The Mellin–Parseval formula and logarithmic terms in asymptotic expansions

1. Statement and conventions

The Mellin transform of a function f on x > 0 is

f*(s) = ∫₀^∞ x^(s−1) f(x) dx,

where the star marks the transform and not complex conjugation. Summation indexes are non-negative integers, and Σ[n<M] means the sum over n = 0, …, M − 1. We study

I(L) = ∫₀^∞ f(Lx) g(x) dx,  L > 0,  (1)

under two premises.

(P1) The function f is real, bounded and piecewise continuous, falls faster than any power as x → ∞, and for every M obeys f(x) = Σ[n<M] fₙ xⁿ + O(x^M) as x → 0.

(P2) The function g is real, bounded and piecewise continuous, and for every M obeys g(x) = Σ[n<M] gₙ x^(−n−1) + O(x^(−M−1)) as x → ∞.

The integral for f*(s) then converges absolutely for Re s > 0, and the integral g*(1−s) = ∫₀^∞ x^(−s) g(x) dx does so for 0 < Re s < 1. The latter range is the common strip.

The result has two parts. The first is the Mellin–Parseval formula,

I(L) = (1/2πi) ∫ f*(s) g*(1−s) L^(−s) ds,  (2)

taken upward along a line Re s = c with 0 < c < 1. The second is the expansion for L → 0, valid for every N ≥ 1:

I(L) = Σ[n<N] Lⁿ (−fₙgₙ ln L + fₙGₙ + gₙFₙ) + O(L^N ln L).  (3)

Its constants are the convergent combinations

Fₙ = ∫₀¹ x^(−n−1) (f(x) − Σ[j≤n] fⱼ xʲ) dx + ∫₁^∞ x^(−n−1) f(x) dx + Σ[j<n] fⱼ/(j − n),  (4)

Gₙ = ∫₀¹ xⁿ g(x) dx + ∫₁^∞ xⁿ (g(x) − Σ[j≤n] gⱼ x^(−j−1)) dx + Σ[j<n] gⱼ/(j − n).  (5)

For f(x) = e^(−x) and g(x) = 1/(1 + x) we write J(L) in place of I(L), and each derivation will give

J(L) = ∫₀^∞ e^(−Lx) dx/(1 + x) = Σ[n<N] (Lⁿ/n!) (ψ(n+1) − ln L) + O(L^N ln L).  (6)

Here ψ = Γ′/Γ, so that ψ(1) = −γ, with γ Euler's constant, and ψ(n+1) = ψ(n) + 1/n. The case N = 1 reads J(L) = −ln L − γ + O(L ln L).

2. A screened screw dislocation

Take a straight screw dislocation along [110] in an infinite, linearly elastic cubic crystal, with all its slip on the plane (1 −1 1). The plane normal to the line is a mirror plane, so the displacement w along the line decouples from the other components. Gradients of w along [001] and [1 −1 0] are shears with moduli C₄₄ and C′ = (C₁₁ − C₁₂)/2.

Rotate about the line to coordinates x₁ in the slip plane and x₂ normal to it. The energy density becomes

½ [A (∂₁w)² + 2B (∂₁w)(∂₂w) + D (∂₂w)²],

and because a rotation preserves the determinant of a quadratic form,

AD − B² = C₄₄C′ ≡ K²,  K > 0.

Equilibrium requires A ∂₁²w + 2B ∂₁∂₂w + D ∂₂²w = 0. With the Fourier convention ĥ(k) = ∫ h(y) e^(−iky) dy, the modes that decay above and below the slip plane are

w = ŵ± exp[ikx₁ − (iBk ± K|k|) x₂/D].

Their shear stress B ∂₁w + D ∂₂w on the plane has amplitude ∓K|k|ŵ±. Continuity of this stress gives ŵ₊ = −ŵ₋ = δ̂/2, where δ(x₁) is the slip. Each half-space stores half the product of surface traction and displacement, ½K|k||ŵ±|², so the two together store K|k||δ̂|²/4. In terms of the Burgers-vector density ρ = dδ/dx₁, this is K|ρ̂|²/(4|k|).

The model has three assumed parameters: the Burgers vector b, a core half-width ζ and a screening length λ. The core is given the fixed density

ρ₀(x₁) = (b/π) ζ/(x₁² + ζ²),  ρ̂₀(k) = b e^(−ζ|k|).

Screening is represented by a further density ρₛ on the same plane, free to adjust at an assumed cost (Kλ/4) ∫ ρₛ² dx₁ per unit length of line. We define the line energy E as the minimum over ρₛ of the elastic energy plus this cost:

E = min (K/4) ∫ [ |ρ̂₀ + ρ̂ₛ|²/|k| + λ|ρ̂ₛ|² ] dk/2π,

with k running over the whole real axis. The bracket is a positive quadratic function of each ρ̂ₛ(k), and its minimum lies at ρ̂ₛ = −ρ̂₀/(1 + λ|k|). At k = 0 this equals −b, so the screening density cancels the total Burgers vector. The minimum value of the bracket is λ|ρ̂₀|²/(1 + λ|k|). Adding the two signs of k and putting x = λ|k| gives

E = E₀ J(L),  E₀ = Kb²/4π,  L = 2ζ/λ.  (7)

Thus f describes the core and g the screening, and L → 0 is the limit of a core narrow compared with the screening length.

3. First derivation: Mellin inversion and residues

Continuation of the transforms. Split each Mellin integral at x = 1, subtract M terms of the expansion in (P1) or (P2), and integrate the subtracted powers in closed form. In the common strip,

f*(s) = Σ[j<M] fⱼ/(s + j) + ∫₀¹ x^(s−1) (f − Σ[j<M] fⱼ xʲ) dx + ∫₁^∞ x^(s−1) f dx,  (8)

g*(1−s) = Σ[j<M] gⱼ/(s + j) + ∫₀¹ x^(−s) g dx + ∫₁^∞ x^(−s) (g − Σ[j<M] gⱼ x^(−j−1)) dx.  (9)

The integrals on the right are analytic for −M < Re s < 1. Since M is arbitrary, both functions continue to the half-plane Re s < 1, with at most simple poles at s = 0, −1, −2, …. Put s = −n + ε and M = n + 1. Comparison with (4) and (5) gives

f*(s) = fₙ/ε + Fₙ + O(ε),  g*(1−s) = gₙ/ε + Gₙ + O(ε).  (10)

Write s = σ + it. The moduli of the powers of x in (9) do not depend on t, so g*(1−s) is bounded for |t| ≥ 1 in every closed vertical strip of finite width to the left of σ = 1. For f* this route needs a further premise.

(P3) The continued transform obeys f*(σ + it) = O(t⁻²) as |t| → ∞, uniformly for σ in any bounded interval.

The Parseval formula. By (P3), f* is absolutely integrable along Re s = c. The Mellin inversion theorem then gives, at points of continuity,

f(Lx) = (1/2πi) ∫ f*(s) L^(−s) x^(−s) ds.

Multiply by g(x) and integrate over x. The double integral of the modulus is proportional to

L^(−c) ∫ |f*(c + it)| dt × ∫₀^∞ x^(−c) |g(x)| dx,

which is finite. Fubini's theorem allows the x integration to be done first. It yields g*(1−s), and (2) follows.

Shifting the line. Apply the residue theorem to the rectangle with vertical sides Re s = c and Re s = ½ − N and horizontal sides Im s = ±T. The horizontal sides contribute O(T⁻²) and vanish as T → ∞. The right side is traversed upward, so the circuit is counterclockwise, and

I(L) = Σ[n<N] (residue at s = −n) + R_N,

where R_N is the integral (2) taken upward along Re s = ½ − N.

Near s = −n the last factor of the integrand is L^(−s) = Lⁿ (1 − ε ln L + O(ε²)). By (10), the product of the transforms is

fₙgₙ/ε² + (fₙGₙ + gₙFₙ)/ε + O(1).

The coefficient of 1/ε in the whole integrand is therefore

Lⁿ (−fₙgₙ ln L + fₙGₙ + gₙFₙ).

The logarithm comes from the double pole, which picks out the first derivative of L^(−s). If fₙgₙ = 0, the pole is at most simple and the term of order Lⁿ has no logarithm.

On the shifted line |L^(−s)| = L^(N−1/2), and the rest of the integrand is absolutely integrable and independent of L. Hence R_N = O(L^(N−1/2)). One more shift writes R_N as the residue at s = −N plus a term O(L^(N+1/2)). Thus R_N = O(L^N ln L), which proves (3).

The dislocation integral. Euler's gamma and beta integrals and the reflection formula give

f*(s) = Γ(s),  g*(1−s) = Γ(s) Γ(1−s) = π/sin πs.

By Stirling's formula |Γ(σ + it)| falls as |t|^(σ−1/2) e^(−π|t|/2), so (P3) holds. At s = −n + ε the recurrence of the gamma function gives

Γ(s) = Γ(1 + ε)/[ε(ε − 1)…(ε − n)] = ((−1)ⁿ/n!) (1/ε + ψ(n+1) + O(ε)),

while π/sin πs = (−1)ⁿ/ε + O(ε). The signs cancel in the product, the residue is (Lⁿ/n!)(ψ(n+1) − ln L), and (6) follows.

The remainder can be bounded explicitly. On s = ½ − N + it we have |sin πs| = cosh πt. Also |Γ(½ + it)|² = π/cosh πt ≤ π, and Γ(s) is Γ(½ + it) divided by N factors whose moduli are at least 1/2, 3/2, …, N − 1/2. These lower bounds have the product Γ(N + ½)/√π, so |Γ(s)| ≤ π/Γ(N + ½). Since the integral of 1/cosh πt over the real axis is 1,

|R_N| ≤ (π/2) L^(N−1/2)/Γ(N + ½).  (11)

At fixed L the bound tends to zero as N → ∞. The series in (6) therefore converges to J(L) for every L > 0.

4. Second derivation: overlap and matching on the real axis

The Parseval formula. Put x = e^u and define

p(u) = e^(cu) f(e^u),  q(u) = e^((1−c)u) g(e^u).

Substitution in (1) turns the change of scale into a translation:

I(L) = L^(−c) ∫ p(u + ln L) q(u) du,

with u running over the real axis. For 0 < c < 1, (P1) and (P2) make p and q bounded and exponentially small at both ends, so both are square-integrable. Plancherel's theorem for two real square-integrable functions states that

∫ p(u) q(u) du = (1/2π) ∫ p̂(−t) q̂(t) dt.

From the definitions, p̂(−t) = f*(c + it) and q̂(t) = g*(1 − c − it). Translating the argument of p by ln L multiplies p̂(−t) by L^(−it). Hence

I(L) = (1/2π) ∫ f*(c + it) g*(1 − c − it) L^(−c−it) dt.

This is (2), because ds = i dt. The integral converges absolutely by the Cauchy–Schwarz inequality.

Truncated moments. We obtain the expansion directly from (1). Choose a point X with X > 1 and τ = LX < 1. Below X the function f(Lx) can be expanded, and above X the function g(x) can.

Two kinds of incomplete integral will occur. In each, split the range at 1, subtract the powers that appear in (4) or (5), and integrate those powers separately. Then extend the subtracted integral to infinity or to zero, and evaluate the added piece with the further terms of (P2) or (P1). For n, m < M this gives

∫₀^X xⁿ g(x) dx = Gₙ + gₙ ln X + Σ[m<M, m≠n] gₘ X^(n−m)/(n − m) + O(X^(n−M)),  (12)

∫_τ^∞ y^(−m−1) f(y) dy = Fₘ − fₘ ln τ − Σ[n<M, n≠m] fₙ τ^(n−m)/(n − m) + O(τ^(M−m)).  (13)

Thus Gₙ and Fₘ are the constant terms of these integrals as X → ∞ and τ → 0.

The two regions. For x < X insert M terms of the expansion of f(Lx). By (P2), x|g(x)| is bounded, so the omitted part integrates to O(L^M X^M):

∫₀^X f(Lx) g(x) dx = Σ[n<M] fₙ Lⁿ ∫₀^X xⁿ g(x) dx + O(τ^M).

For x > X insert M terms of the expansion of g and put y = Lx. Since f is bounded, the omitted part integrates to O(X^(−M)):

∫_X^∞ f(Lx) g(x) dx = Σ[m<M] gₘ Lᵐ ∫_τ^∞ y^(−m−1) f(y) dy + O(X^(−M)).

Now substitute (12) and (13) and add. For each pair n ≠ m, the first region supplies fₙgₘ Lⁿ X^(n−m)/(n − m). The second supplies −fₙgₘ Lᵐ τ^(n−m)/(n − m), which is its negative because τ = LX. All these terms cancel. The terms with n = m combine into

fₙgₙ Lⁿ (ln X − ln τ) = −fₙgₙ Lⁿ ln L.

The errors from (12) and (13), multiplied by their prefactors, are O(τⁿ X^(−M)) and O(τ^M X^(−m)). They are no larger in order than the errors already present. Therefore

I(L) = Σ[n<M] Lⁿ (−fₙgₙ ln L + fₙGₙ + gₙFₙ) + O(τ^M) + O(X^(−M)).

Take X = L^(−1/2) and M = 2N. Both errors become O(L^N), and the terms with n ≥ N are O(L^N ln L). This proves (3).

In this derivation the logarithm arises from the term fₙgₙLⁿ/x in the product of the two expansions. That term is a constant density in u = ln x, and the interval from x = 1 to x = 1/L has length −ln L in u.

The dislocation integral. The exponential and geometric series give fₙ = (−1)ⁿ/n! and gₙ = (−1)ⁿ. By polynomial division, the integral of xⁿ/(1 + x) from 0 to X is a polynomial in X without constant term, plus (−1)ⁿ ln(1 + X). Since ln(1 + X) = ln X + O(1/X), every Gₙ vanishes.

For F₀, integration by parts gives

∫_τ^∞ e^(−y) dy/y = −e^(−τ) ln τ + ∫_τ^∞ e^(−y) ln y dy,

whose constant term is Γ′(1) = −γ. For n ≥ 1,

∫_τ^∞ y^(−n−1) e^(−y) dy = e^(−τ) τ^(−n)/n − (1/n) ∫_τ^∞ y^(−n) e^(−y) dy.

The constant terms obey Fₙ = (fₙ − Fₙ₋₁)/n. With fₙ₋₁ = −n fₙ this becomes Fₙ/fₙ = Fₙ₋₁/fₙ₋₁ + 1/n, which is the recurrence of ψ(n+1) with the same starting value. Hence Fₙ = fₙ ψ(n+1). As fₙgₙ = 1/n!, equation (3) reduces to (6).

5. The line energy with the elastic constants of copper

Equations (6) and (7) give

E = E₀ [ ln(λ/2ζ) − γ + (2ζ/λ)(ln(λ/2ζ) + 1 − γ) + O(L² ln L) ].  (14)

The leading term is E₀ ln(λ/r₀), with the effective core cutoff r₀ = 2e^γ ζ = 3.56 ζ.

For Cu, the compiled room-temperature values listed by Blaschke are C₁₁ = 168.3 GPa, C₁₂ = 121.2 GPa and C₄₄ = 75.7 GPa. They give C′ = 23.55 GPa and K = 42.2 GPa. With the assumed values b = 0.25 nm and ζ = 0.5 nm, the model has E₀ = 1.31 eV/nm and r₀ = 1.78 nm.

The table gives the model's energy for four assumed screening lengths. J is found by quadrature of its defining integral and is set beside the first partial sums of (6).

λ (nm) | L | J(L) | one term | two terms | E (eV/nm)
2 | 0.5 | 0.9229 | 0.1159 | 0.6739 | 1.21
10 | 0.1 | 2.0146 | 1.7254 | 1.9979 | 2.64
100 | 0.01 | 4.0785 | 4.0280 | 4.0782 | 5.35
1000 | 0.001 | 6.3379 | 6.3305 | 6.3379 | 8.31

Every entry has L < e^(−γ). Since ψ(n+1) ≥ −γ, all terms of the series are then positive, and the partial sums approach J from below. At λ = 100 nm the two-term remainder is 2.8 × 10⁻⁴, within the bound 0.0012 given by (11). At leading order, each tenfold increase of λ adds E₀ ln 10 = 3.02 eV/nm to the model's energy.

The full integral J(L) = E/E₀ is compared in the figure with the first three partial sums of (6), as functions of L = 2ζ/λ on a logarithmic axis. At small L all four curves merge into the straight line −ln L − γ, and each added term follows J to larger L, staying below it throughout the range shown. The one-term form changes sign at L = e^(−γ) = 0.561, where λ equals the cutoff r₀, while the full energy remains positive.

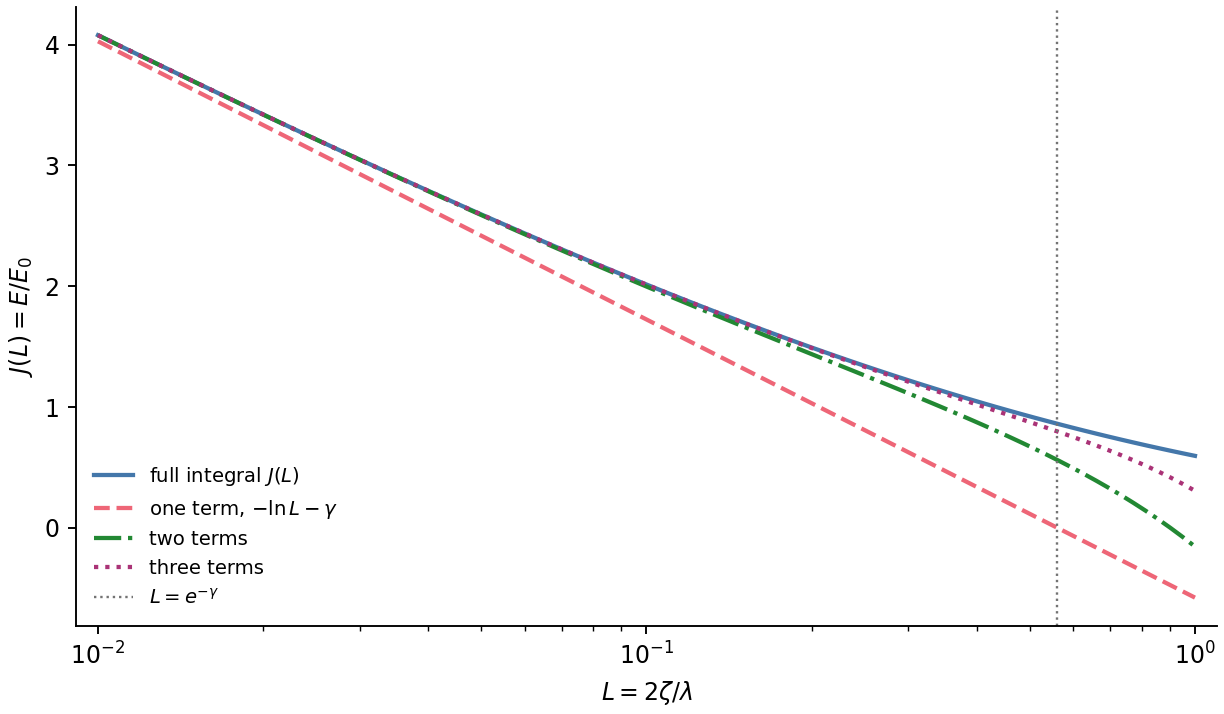

6. What each route assumes

Both routes take L real and positive and use (P1) and (P2). These premises supply the common strip and the two sequences of powers. A logarithm appears at order Lⁿ when xⁿ in f meets x^(−n−1) in g, so that their product is proportional to 1/x.

The first route rests on Mellin inversion, Fubini's theorem and the residue theorem. To prove (2), it needs f* to be absolutely integrable on the line and x^(−c) g(x) to be absolutely integrable on x > 0. To pass from (2) to (3), it needs the continuations (8) and (9) and the decay (P3), which removes the horizontal sides of the rectangle. It delivers the remainder as an explicit integral, from which the bound (11) and the convergence of (6) followed.

The second route obtains (2) from Plancherel's theorem. For that step it needs

∫₀^∞ x^(2c−1) f(x)² dx < ∞  and  ∫₀^∞ x^(1−2c) g(x)² dx < ∞,

both of which follow from (P1) and (P2). Its proof of (3) uses the real-axis error terms in those premises and makes no use of (2), of analytic continuation or of (P3). The constants in its error estimates depend on N, so it establishes (3) as an asymptotic expansion and leaves convergence undecided.

A sharp cutoff separates the two sets of premises. Let f = 1 for x < 1 and f = 0 beyond, and keep g = 1/(1 + x). Then f*(s) = 1/s violates (P3), so the first proof does not apply as written, while the second does. Here f₀ = 1 and all other fₙ vanish, and (4) gives F₀ = 0 and Fₙ = −1/n for n ≥ 1. Equation (3) yields

I(L) = −ln L + L − L²/2 + L³/3 − …,

which is the expansion of ln(1 + 1/L), the value found by integrating (1) directly.

In the dislocation model this f describes a core with ρ̂₀ = b for |k| < 1/(2ζ) and ρ̂₀ = 0 beyond. Its effective cutoff is 2ζ in place of 2e^γ ζ, and as L → 0 its energy exceeds (14) by γE₀ = 0.757 eV/nm. For any core whose f(2ζ|k|) = |ρ̂₀(k)|²/b² satisfies (P1), the total Burgers vector fixes f₀ = 1. By (3), the coefficient of ln(λ/2ζ) is then E₀ whatever the shape of the core, and the shape enters the leading term through the constant E₀F₀.